Appendix. Sign of the dipole moment from the g factors of HCl and DCl

Problem

Model H³⁵Cl and D³⁵Cl as neutral rigid rotors in a ¹Σ state, with the same Born–Oppenheimer electronic Hamiltonian and the same assumed bond length R = 1.3 Å. Point masses M_H = 1.008 amu, M_D = 2.014 amu and M_Cl = 34.969 amu sit at the nuclei. The rotational g factor is defined by m = g(e/2M_p)J, where m is the magnetic moment, J the rotational angular momentum, e the positive elementary charge and M_p = 1.0073 amu the proton mass.

Take the made-up readings g = +0.4600 for HCl and g′ = +0.2320 for DCl, each in error by at most 0.0002. Find the sign, size and error bound of the model's electric dipole moment. Primes denote DCl, and the formulas are in SI.

Solution

Let z point from Cl to H, with the origin at the centre of mass of HCl. The molecule rotates about x with angular velocity ω, so J = Iω, where I is the moment of inertia. Nuclei of charge Zₖe at zₖ contribute the magnetic moment (eω/2)ΣZₖzₖ².

In the rotating frame the electrons feel the perturbation −ωLₓ, where Lₓ is their orbital angular momentum. To first order in ω, ⟨Lₓ⟩ = 2ωS, with a sum over the excited electronic states n:

S = Σₙ |⟨n|Lₓ|0⟩|²/(Eₙ − E₀).

Their magnetic moment is −(e/2mₑ)⟨Lₓ⟩, with mₑ the electron mass. Adding both contributions gives

gI = M_p(ΣZₖzₖ² − 2S/mₑ).  (1)

A field B along x adds (eB/2mₑ)Lₓ + (e²B²/8mₑ)Σ(yᵢ² + zᵢ²) to the Hamiltonian, where i labels the electrons. Writing the second-order energy as −χB²/2 defines the perpendicular magnetisability,

χ = e²S/(2mₑ²) − (e²/4mₑ)⟨Σ(yᵢ² + zᵢ²)⟩.  (2)

Eliminating S between (1) and (2) yields

gI = M_p[ΣZₖzₖ² − ⟨Σ(yᵢ² + zᵢ²)⟩ − 4mₑχ/e²].  (3)

Deuteration moves the centre of mass by d along z, so every z in (3) becomes z − d. Moving the origin of the vector potential is a gauge transformation and leaves χ unchanged. For N electrons the bracket therefore changes by

−2d(ΣZₖzₖ − ⟨Σzᵢ⟩) + d²(ΣZₖ − N).

Neutrality removes the second term. The first contains the dipole moment μ_z = e(ΣZₖzₖ − ⟨Σzᵢ⟩), which points from negative to positive charge. Hence

g′I′ − gI = −2M_p d μ_z/e.  (4)

The moments of inertia and the shift are

I = R²M_H M_Cl/(M_H + M_Cl) = 1.6558 amu Å²,

I′ = R²M_D M_Cl/(M_D + M_Cl) = 3.2183 amu Å²,

d = R[M_D/(M_D + M_Cl) − M_H/(M_H + M_Cl)] = +0.03437 Å.

With gI = 0.76166 amu Å² and g′I′ = 0.74665 amu Å², equation (4) gives

μ_z/e = (0.01502 amu Å²)/(2 × 1.0073 amu × 0.03437 Å) = +0.217 Å,

that is, μ_z = +3.47 × 10⁻³⁰ C m = +1.04 debye.

The two products differ by 2.0 % of gI, so the subtraction magnifies the reading errors δg. At fixed masses and R, the largest resulting error is

δμ_z = e(I + I′)δg/(2M_p d) = 0.07 debye,

or 6.5 % of μ_z. This is smaller than μ_z, so the sign is fixed: the model has μ_z = +(1.04 ± 0.07) debye, with hydrogen at the positive end.

The inferred dipole moment crosses zero at g′ = gI/I′ = 0.2367, and a larger DCl reading would put chlorine at the positive end. The plot shows μ_z from equation (4) against g′, between its bounds μ_z ± δμ_z, with g = 0.4600, R = 1.3 Å and the masses held fixed. The reading g′ = 0.2320 lies only 0.0047 below the crossing, but that is enough for both bounds to be positive.

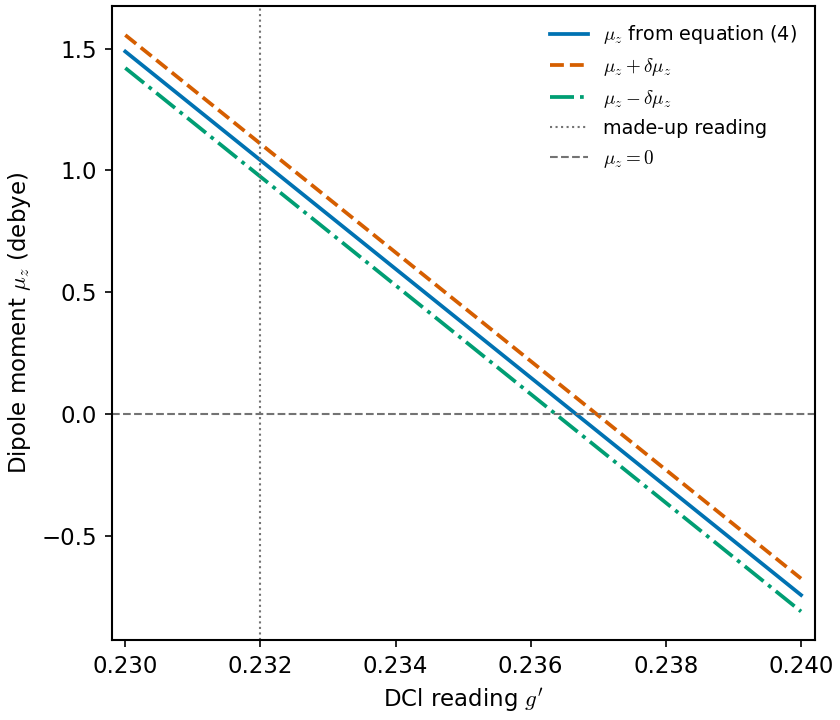

